**The need.** A teaching laboratory wants a silicon crystal, doped with phosphorus, whose donors obey a clean polarization rule. Squeezed along [001], the $z$ axis, they should absorb to 2p0 states only when the electric field points along the stress. The rule must hold for the donor's 2p0 absorption as a whole, not just for its sharp main line. Choose the stress, the temperature and the alignment tolerance. Each controls one stray contribution that appears with the field across the stress, and each stray may have at most 1% of the main line's strength. Use no more stress than necessary: half a gigapascal is already a heavy load for a bulk sample.

**What the stress has to do.** An electron bound to a phosphorus donor shares itself among six conduction-band valleys, two on each cube axis. A valley absorbs to its 2p0 state only when the field points along that valley's own axis. Compression lowers the two $z$ valleys by an energy $S$ relative to the four $x,y$ valleys, and the electron gathers in the lower pair. The strays to control are:

- 2p0 absorption from the part of the electron still in the $x,y$ valleys;
- absorption to 2p± from the next 1s level, if heat has populated it: this falls close to the main line and can be mistaken for it (the ground state's own 2p± line is allowed and does not count as a stray);
- the main line itself, leaking in because the field is tilted towards the stress axis or the polarizer is imperfect.

The curves come from an effective-mass model of the donor with rough typical inputs for phosphorus.

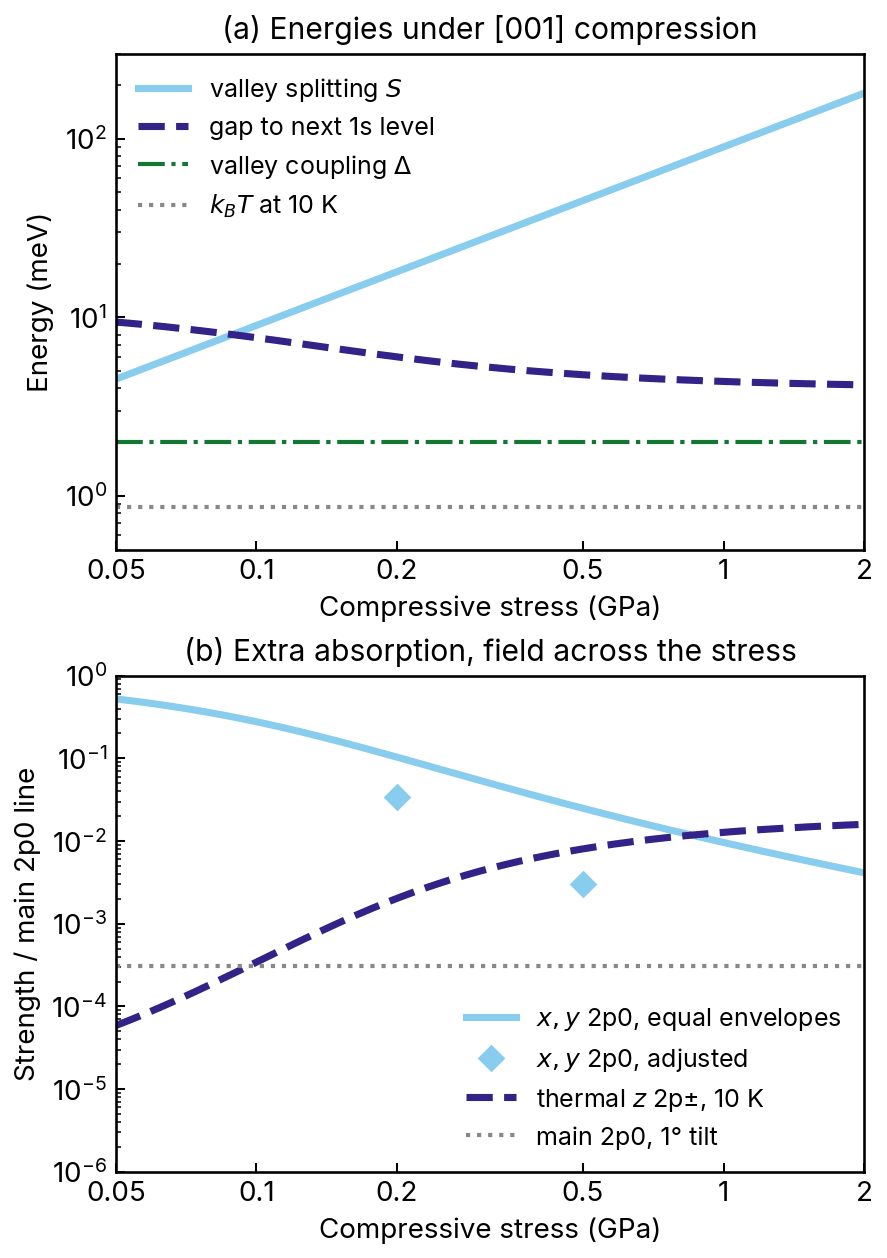

**Stress first.** In panel (b), draw a horizontal line at $10^{-2}$, the 1% limit. The solid light-blue curve assumes that the electron's envelope has the same shape in every valley. This overestimates the stray: the $x,y$ part of the ground state is more compact and overlaps its 2p0 state less. The diamonds allow for that, so design with them. The one at 0.2 GPa fails; the one at 0.5 GPa passes by a factor of about three.

Don't look for this stray as a separate line. At 0.5 GPa it lies near 71 meV, where light polarized across the stress is already absorbed by ionizing donors from the $z$ valleys, which is allowed. Its limit is therefore checked by calculation. The other two strays fall at or near the main line, around 26 meV, where a spectrum can test them.

How far may the stress sag in a badly loaded corner? Lay a ruler through the two diamonds. It meets your 1% line a little above 0.3 GPa. Two points do not fix a curve, so keep some reserve and require at least 0.4 GPa everywhere in the beam, where the ruler gives roughly 0.5%.

Could cooling replace some of this stress? Panel (a) says no. At 0.5 GPa, $S$ is about fifty times $k_BT$, so thermal occupation of the upper valleys is utterly negligible. The remaining $x,y$ part belongs to the ground state itself, mixed in by the valley coupling $\Delta$. For large $S$ its weight is about $8\Delta^2/S^2$, which contains no temperature. A power law leaves a stray near the percent scale where a Boltzmann factor would leave nothing.

**Then temperature.** The dashed curve in panel (b) rises with stress, and its cause is the dashed curve in panel (a). Squeezing brings the next 1s level closer to the ground state. Once only the two $z$ valleys matter, their coupling makes one combination lower by $\Delta$ and the other higher by $\Delta$. The gap therefore levels off towards $2\Delta$, twice the height of the green line, however hard you press.

At high stress, the thermal stray relative to the main line is approximately

$$R\approx 2\,e^{-\text{gap}/k_BT}.$$

The factor 2 is mainly the ratio of the squared dipoles of the two transitions. Read the gap at 0.5 GPa from panel (a), insert it with $k_BT=0.862$ meV, and compare your result with the dashed curve in panel (b). You should find that 10 K passes, with little to spare.

That is too little for real phosphorus, whose gap at this stress is somewhat below 4 meV. Even at 4.0 meV the formula gives

$$R\approx2e^{-4.0/0.862}\approx0.02,$$

twice the limit. More stress would not help, but halving the temperature does. At 5 K, $k_BT=0.431$ meV; with a cautious gap of 3.5 meV,

$$R\approx2e^{-3.5/0.431}\approx0.0006.$$

This is 0.06%, more than fifteen times below the limit.

**Alignment last.** The dotted line in panel (b) shows the leak for a 1° tilt. The leak is $\sin^2\theta$, so it reaches 1% only when $\sin\theta=0.1$, at 5.7°. A tolerance of 2° costs 0.12%. A polarizer that lets 0.1% of the light through in the wrong polarization adds another 0.1%.

**The choice: 0.5 GPa, 5 K, field aligned within 2°, polarizer leak at most 0.1%.**

| Stray contribution | Expected | Margin below 1% | What controls it |
|---|---:|---:|---|
| $x,y$ valleys | 0.3% | about 3× | stress |
| thermal 1s level | 0.06% or less | over 15× | temperature |
| 2° tilt and polarizer | 0.22% | over 4× | alignment, polarizer |

The smallest margin belongs to the stress, so spend your effort on loading the crystal evenly. The load must also be straight: bending can add shear strain that breaks the polarization rule itself, an effect not included in these margins.